\section{Amplitude damping in a Lorentzian reservoir}

\subsection{Model and result}

A two-level emitter with ground state $|{\rm g}\rangle$, excited state $|{\rm e}\rangle$ and angular transition frequency $\omega_0$ is coupled to a continuum of bosonic modes. With $\sigma_+=\sigma_-^\dagger=|{\rm e}\rangle\langle{\rm g}|$ and $[b_\omega,b^\dagger_{\omega'}]=\delta(\omega-\omega')$, the model is defined by the rotating-wave Hamiltonian
\begin{equation}
\frac{H}{\hbar}=\omega_0\sigma_+\sigma_-+\int\omega\,b_\omega^\dagger b_\omega\,d\omega+\int\sqrt{J(\omega)}\,\bigl(\sigma_+b_\omega+\sigma_-b_\omega^\dagger\bigr)\,d\omega .
\label{eq:ad-H}
\end{equation}
All frequency integrals run over the whole real axis. The spectral density is a Lorentzian of half-width $\lambda>0$, centred on the transition,
\begin{equation}
J(\omega)=\frac{1}{2\pi}\frac{\gamma_0\lambda^2}{(\omega-\omega_0)^2+\lambda^2},\qquad
\kappa^2\equiv\int J(\omega)\,d\omega=\frac{\gamma_0\lambda}{2}.
\label{eq:ad-J}
\end{equation}
The strength of the coupling is measured by $\gamma_0=2\pi J(\omega_0)>0$ or, equivalently, by $\kappa>0$. At $t=0$ the reservoir is in its vacuum and is uncorrelated with the emitter.

The excitation number $N=\sigma_+\sigma_-+\int b_\omega^\dagger b_\omega\,d\omega$ commutes with $H$. We work in the frame rotating at $\omega_0$, where states evolve with $e^{-iKt}$ and $K=H/\hbar-\omega_0N$. Detunings from $\omega_0$ are written $x$ or $y$, and $v(y)=\sqrt{J(\omega_0+y)}$. The state $|{\rm g},{\rm vac}\rangle$ has $N=0$ and is stationary. The sector $N=1$ is spanned by $|{\rm E}\rangle=|{\rm e},{\rm vac}\rangle$ and the one-quantum states $|y\rangle=b^\dagger_{\omega_0+y}|{\rm g},{\rm vac}\rangle$, on which
\begin{equation}
K|{\rm E}\rangle=\int v(y)\,|y\rangle\,dy,\qquad
K|y\rangle=y\,|y\rangle+v(y)\,|{\rm E}\rangle .
\label{eq:ad-K}
\end{equation}

Define the propagator of the excited state,
\begin{equation}
G(t)=\langle{\rm E}|e^{-iKt}|{\rm E}\rangle,\qquad t\ge0 .
\label{eq:ad-Gdef}
\end{equation}
An initial state $\alpha|{\rm g},{\rm vac}\rangle+\beta|{\rm E}\rangle$ evolves into $\alpha|{\rm g},{\rm vac}\rangle+\beta G(t)|{\rm E}\rangle$ plus a superposition of the $|y\rangle$. In that superposition the emitter is in its ground state and the reservoir is orthogonal to the vacuum. The trace over the reservoir therefore gives the density matrix of the emitter as
\begin{equation}
\rho_{\rm ee}(t)=|G(t)|^2\rho_{\rm ee}(0),\qquad
\rho_{\rm eg}(t)=G(t)\,\rho_{\rm eg}(0),\qquad
\rho_{\rm gg}=1-\rho_{\rm ee}.
\label{eq:ad-map}
\end{equation}
By linearity this amplitude-damping map holds for mixed initial states too. Wherever $G\neq0$, we can differentiate it and eliminate the initial values, which yields the time-local master equation
\begin{equation}
\dot\rho=i\,{\rm Im}\Bigl(\frac{\dot G}{G}\Bigr)[\sigma_+\sigma_-,\rho]
+\gamma(t)\Bigl(\sigma_-\rho\,\sigma_+-\frac12\{\sigma_+\sigma_-,\rho\}\Bigr),
\qquad \gamma(t)=-2\,{\rm Re}\,\frac{\dot G}{G}.
\label{eq:ad-master}
\end{equation}

The result to be derived is
\begin{equation}
G(t)=e^{-\lambda t/2}\Bigl[\cosh\frac{dt}{2}+\frac{\lambda}{d}\sinh\frac{dt}{2}\Bigr],\qquad
d=\sqrt{\lambda^2-2\gamma_0\lambda}.
\label{eq:ad-G}
\end{equation}
This expression is even in $d$, so the branch of the root is immaterial; at $d=0$ its limit is meant. It implies that $\gamma(t)$ is finite and positive for all $t>0$ if and only if $\gamma_0\le\lambda/2$, and that for $\gamma_0>\lambda/2$ the rate diverges at the zeros of $G$.

\subsection{First route: the memory kernel}

The first route integrates the time-dependent Schr\"odinger equation and eliminates the reservoir. Write
\begin{equation}
e^{-iKt}|{\rm E}\rangle=G(t)\,|{\rm E}\rangle+\int c(y,t)\,|y\rangle\,dy ,
\end{equation}
with $G(0)=1$ and $c(y,0)=0$. By Eq.~\eqref{eq:ad-K} the amplitudes obey
\begin{equation}
i\dot G=\int v(y)\,c(y,t)\,dy,\qquad
i\,\partial_tc(y,t)=y\,c(y,t)+v(y)\,G(t).
\label{eq:ad-amps}
\end{equation}
The second equation is solved with the integrating factor $e^{iyt}$:
\begin{equation}
c(y,t)=-i\,v(y)\int_0^te^{-iy(t-t')}G(t')\,dt' .
\end{equation}
Insert this into the first. Since $J$ is integrable and $|G|\le1$ by unitarity, Fubini's theorem allows the integrals over $y$ and $t'$ to be exchanged, and
\begin{equation}
\dot G(t)=-\int_0^tf(t-t')\,G(t')\,dt',\qquad
f(t)=\int J(\omega)\,e^{-i(\omega-\omega_0)t}\,d\omega .
\label{eq:ad-volterra}
\end{equation}

The reservoir now appears through the memory kernel $f$. For $t\ge0$ the contour of the frequency integral can be closed in the lower half-plane. It runs clockwise around the pole at $y=-i\lambda$, so that
\begin{equation}
f(t)=\frac{\kappa^2\lambda}{\pi}\int\frac{e^{-iyt}}{y^2+\lambda^2}\,dy
=-2\pi i\,\frac{\kappa^2\lambda}{\pi}\,\frac{e^{-\lambda t}}{-2i\lambda}
=\kappa^2e^{-\lambda t}.
\label{eq:ad-kernel}
\end{equation}
Because the kernel is an exponential, the history of $G$ can be collected in one auxiliary amplitude,
\begin{equation}
B(t)=\kappa\int_0^te^{-\lambda(t-t')}G(t')\,dt' .
\end{equation}
Differentiating $B$ turns Eq.~\eqref{eq:ad-volterra} into the local pair
\begin{equation}
\dot G=-\kappa B,\qquad \dot B=\kappa G-\lambda B,\qquad G(0)=1,\quad B(0)=0 .
\label{eq:ad-pair}
\end{equation}
The emitter thus exchanges amplitude, with coupling $\kappa$, with a single mode whose own amplitude is damped at the rate $\lambda$. Eliminating $B$ gives
\begin{equation}
\ddot G+\lambda\dot G+\kappa^2G=0,\qquad G(0)=1,\quad\dot G(0)=0 .
\label{eq:ad-ode}
\end{equation}

The characteristic equation $s^2+\lambda s+\kappa^2=0$ has the discriminant $\lambda^2-4\kappa^2=d^2$ and the roots $(-\lambda\pm d)/2$. For $d\ne0$ the general solution is therefore
\begin{equation}
G(t)=e^{-\lambda t/2}\Bigl[C_1\cosh\frac{dt}{2}+C_2\sinh\frac{dt}{2}\Bigr].
\end{equation}
The condition $G(0)=1$ fixes $C_1=1$, and $\dot G(0)=(C_2d-\lambda C_1)/2=0$ fixes $C_2=\lambda/d$. This is Eq.~\eqref{eq:ad-G}. For $d=0$ the root is double, and the same initial conditions select
\begin{equation}
G(t)=e^{-\lambda t/2}\Bigl(1+\frac{\lambda t}{2}\Bigr),
\label{eq:ad-crit}
\end{equation}
which is the limit of Eq.~\eqref{eq:ad-G} as $d\to0$.

\subsection{Second route: the stationary states}

The second route diagonalises $K$ in the sector $N=1$ and builds the propagator from its spectral representation. For each real $x$ we seek an eigenstate
\begin{equation}
|\psi_x\rangle=u(x)\,|{\rm E}\rangle+\int w(x,y)\,|y\rangle\,dy,\qquad K|\psi_x\rangle=x\,|\psi_x\rangle .
\end{equation}
By Eq.~\eqref{eq:ad-K} its coefficients satisfy
\begin{equation}
x\,u(x)=\int v(y)\,w(x,y)\,dy,\qquad (x-y)\,w(x,y)=v(y)\,u(x).
\label{eq:ad-eigen}
\end{equation}
The second equation determines $w$ up to a multiple of $\delta(x-y)$. We choose the scattering solution with one incident quantum of unit amplitude,
\begin{equation}
w(x,y)=\delta(x-y)+\frac{v(y)\,u(x)}{x-y+i0}.
\end{equation}
The first equation then gives
\begin{equation}
u(x)=\frac{v(x)}{x-\Sigma(x)},\qquad
\Sigma(x)=\int\frac{v(y)^2}{x-y+i0}\,dy=\frac{\kappa^2}{x+i\lambda}.
\label{eq:ad-u}
\end{equation}
The self-energy $\Sigma$ has been evaluated by closing the contour in the lower half of the $y$ plane, which encloses $y=-i\lambda$ and excludes $y=x+i0$. Its imaginary part is $-\pi v(x)^2<0$, so the denominator of $u$ has no real zero.

To find the normalisation, form the overlap of two such states and split the product of the two denominators into partial fractions. With $u=u(x)$, $u'=u(x')$ and the same notation for $v$ and $\Sigma$,
\begin{equation}
\langle\psi_{x'}|\psi_x\rangle=\delta(x-x')+u'^*u
+\frac{v'u-v\,u'^*+u'^*u\,(\Sigma'^*-\Sigma)}{x-x'+i0}.
\label{eq:ad-overlap}
\end{equation}
Equation~\eqref{eq:ad-u} gives $v=u\,(x-\Sigma)$ and, since $v$ is real, $v'=u'^*(x'-\Sigma'^*)$. The numerator reduces to $u'^*u\,(x'-x)$, and the last two terms cancel. The states are orthonormal: $\langle\psi_{x'}|\psi_x\rangle=\delta(x-x')$.

The weight of $|{\rm E}\rangle$ in these states is the spectral function
\begin{equation}
A(x)=|u(x)|^2=\frac{\kappa^2\lambda/\pi}{(x^2-\kappa^2)^2+\lambda^2x^2}
=\frac{\kappa^2\lambda}{\pi P(x)\bar P(x)},
\label{eq:ad-A}
\end{equation}
where $P(x)=x^2+i\lambda x-\kappa^2$ and $\bar P(x)=x^2-i\lambda x-\kappa^2$. Their contribution to the propagator is
\begin{equation}
\Phi(t)=\int A(x)\,e^{-ixt}\,dx .
\label{eq:ad-Phi}
\end{equation}
The zeros of $P$ are $x_\pm=is_\pm$, with $s_\pm=(-\lambda\pm d)/2$ and $s_+s_-=\kappa^2$. Since $d$ is either imaginary or real with $|d|<\lambda$, both lie in the lower half-plane. The zeros of $\bar P$ are their complex conjugates and lie in the upper one.

For $t\ge0$ we close the contour below, where the arc contributes nothing because $A$ falls as $|x|^{-4}$. For $d\neq0$ the poles are simple, with $P'(x_\pm)=\pm id$ and $\bar P(x_\pm)=2\lambda s_\pm$. Each contributes
\begin{equation}
-2\pi i\,\frac{\kappa^2\lambda}{\pi}\,\frac{e^{s_\pm t}}{(\pm id)(2\lambda s_\pm)}
=\mp\frac{s_\mp}{d}\,e^{s_\pm t},
\end{equation}
and their sum is
\begin{equation}
\Phi(t)=\frac{s_+e^{s_-t}-s_-e^{s_+t}}{d}
=e^{-\lambda t/2}\Bigl[\cosh\frac{dt}{2}+\frac{\lambda}{d}\sinh\frac{dt}{2}\Bigr].
\label{eq:ad-sum}
\end{equation}
For $\kappa$ near $\lambda/2$ the function $A$ is bounded by a fixed multiple of $1/(1+x^4)$. By dominated convergence, Eq.~\eqref{eq:ad-sum} extends to $d=0$ as a limit.

It remains to show that no other eigenstate contributes to $G$. The number $\Phi(0)=\int A\,dx$ is the squared norm of the projection of $|{\rm E}\rangle$ on the span of the $|\psi_x\rangle$. Equation~\eqref{eq:ad-sum} gives $\Phi(0)=1$, so $|{\rm E}\rangle$ lies entirely in that span. Hence $G=\Phi$, and Eq.~\eqref{eq:ad-G} is obtained a second time.

\subsection{The decay rate}

For real or imaginary $d$ the function $G$ is real, and the commutator term of Eq.~\eqref{eq:ad-master} vanishes. Differentiation gives
\begin{equation}
\dot G=-\frac{\gamma_0\lambda}{d}\,e^{-\lambda t/2}\sinh\frac{dt}{2},\qquad
\gamma(t)=\frac{2\gamma_0\lambda}{\lambda+d\coth(dt/2)}.
\label{eq:ad-rate}
\end{equation}
The rate starts from $\gamma(0)=0$ at every coupling. Three cases follow.

For $\gamma_0<\lambda/2$ we take $0<d<\lambda$. The denominator in Eq.~\eqref{eq:ad-rate} is positive and decreasing, so the rate is positive for $t>0$ and rises monotonically to
\begin{equation}
\gamma(\infty)=\frac{2\gamma_0\lambda}{\lambda+d}=\lambda-d .
\end{equation}
If $\lambda\to\infty$ at fixed $\gamma_0$ and $t>0$, the rate tends to the constant $\gamma_0$.

For $\gamma_0=\lambda/2$, Eq.~\eqref{eq:ad-crit} gives $\gamma(t)=\lambda^2t/(2+\lambda t)$, again finite and positive for $t>0$.

For $\gamma_0>\lambda/2$ put $d=i\Omega$, with $\Omega=\sqrt{2\gamma_0\lambda-\lambda^2}$, and define $\varphi=\arctan(\Omega/\lambda)$ between $0$ and $\pi/2$. Since $\Omega^2+\lambda^2=4\kappa^2$,
\begin{equation}
G(t)=\frac{2\kappa}{\Omega}\,e^{-\lambda t/2}\sin\Bigl(\frac{\Omega t}{2}+\varphi\Bigr),\qquad
\gamma(t)=\frac{2\kappa\sin(\Omega t/2)}{\sin(\Omega t/2+\varphi)} .
\label{eq:ad-strong}
\end{equation}
For $t>0$ the zeros of $G$ and of $\dot G$ lie, respectively, at
\begin{equation}
t_n=\frac{2(n\pi-\varphi)}{\Omega},\qquad \tau_n=\frac{2n\pi}{\Omega},\qquad n=1,2,\dots
\end{equation}
The zeros of $G$ are simple, so the rate has a pole at each, with leading term $-2/(t-t_n)$. It goes to $+\infty$ before $t_n$, returns from $-\infty$, and stays negative for $t_n<t<\tau_n$, where the two sines have opposite signs. The three cases together prove the criterion $\gamma_0\le\lambda/2$, which is the same as $\kappa\le\lambda/2$.

The density matrix in Eq.~\eqref{eq:ad-map} is smooth through the poles. At $t_n$ every initial state has been mapped to $|{\rm g}\rangle\langle{\rm g}|$, so the map has no inverse and the elimination that led to Eq.~\eqref{eq:ad-master} cannot be made. While the rate is negative, population returns to the emitter, up to the maximum
\begin{equation}
G(\tau_n)^2=e^{-2\pi n\lambda/\Omega}.
\end{equation}

The splitting of the spectral function has a different threshold. The denominator in Eq.~\eqref{eq:ad-A} is $x^4+(\lambda^2-2\kappa^2)x^2+\kappa^4$, so $A$ has two maxima, at $x=\pm\sqrt{\kappa^2-\lambda^2/2}$, if and only if $\gamma_0>\lambda$. For $\lambda/2<\gamma_0\le\lambda$ the rate has poles although $A$ has a single peak.

As a model system, take a quantum dot tuned to the plasmon of a metal nanosphere, and let Eq.~\eqref{eq:ad-J} represent that one resonance, with an assumed half-width $\hbar\lambda=40$~meV. The threshold is then $\hbar\kappa=20$~meV. An assumed coupling $\hbar\kappa=10$~meV lies below it: $\hbar\gamma_0=5$~meV, and $\hbar\gamma(t)$ rises to $5.36$~meV. An assumed coupling $\hbar\kappa=60$~meV lies above it and gives $\hbar\Omega=113$~meV. The rate of this model first diverges at $t_1=22.2$~fs and is negative until $\tau_1=36.6$~fs, when the excited population has recovered to a fraction $0.108$ of its initial value.

The three cases of the rate $\gamma=-2\dot G/G$ can be read from the propagator of Eq.~\eqref{eq:ad-G}, plotted here at fixed $\hbar\lambda=40$~meV for $\hbar\kappa=10$, $20$ and $60$~meV. Below and at the threshold, $G$ falls monotonically without reaching zero, so the rate stays finite and positive for $t>0$. Above it, $G$ first crosses zero at $t_1$, where the rate diverges, and $|G|$ then grows until $\tau_1$, which is the first interval of negative rate.

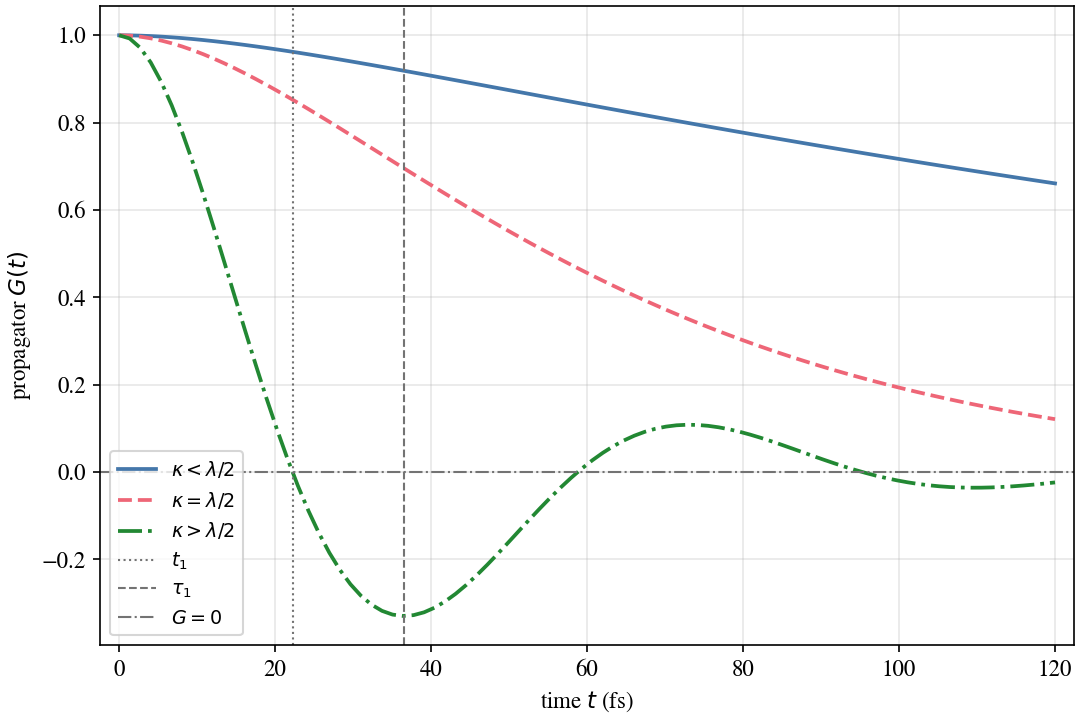

\subsection{What each route assumes}

Both routes rest on three premises. First, the emitter has two levels and couples to the reservoir as in Eq.~\eqref{eq:ad-H}, with no counter-rotating terms, drive or further reservoir; this conserves $N$. Second, the reservoir starts in its vacuum, uncorrelated with the emitter; this confines the motion to $N\le1$ and reduces the map to the single function $G$. Third, $J$ is the Lorentzian of Eq.~\eqref{eq:ad-J} on the whole real axis, centred on $\omega_0$. Its symmetry about $\omega_0$ makes $f$ real in the first route and $A$ even in the second, so that $G$ is real and has to vanish in order to change sign. Neither route expands in the coupling, and under these premises Eq.~\eqref{eq:ad-G} holds for all $\gamma_0>0$, $\lambda>0$ and $t\ge0$.

The first route needs an integrable $J$ to reach Eq.~\eqref{eq:ad-volterra}, and uses no information about the eigenstates of $K$. The Lorentzian form enters through the single exponential in Eq.~\eqref{eq:ad-kernel}, which closes the pair of equations~\eqref{eq:ad-pair}. The uniqueness theorem for linear differential equations then fixes $G$, including the case $d=0$. In this route the threshold $\gamma_0=\lambda/2$ is the point of critical damping of Eq.~\eqref{eq:ad-ode}.

The second route uses no memory kernel and no initial-value problem. It needs $J$ to be smooth enough for the boundary value $\Sigma(x)$ to exist, the denominator $x-\Sigma(x)$ to have no real zero, and the scattering states to carry the whole weight of $|{\rm E}\rangle$. For the Lorentzian these conditions were established by Eq.~\eqref{eq:ad-u} and by $\Phi(0)=1$. The Lorentzian form also makes $A$ a rational function, so that two residues give the Fourier integral, with $d=0$ reached by continuity. In this route the threshold is the coupling at which the poles $x_\pm$ meet at $-i\lambda/2$; above it they leave the imaginary axis and acquire the real parts $\pm\Omega/2$.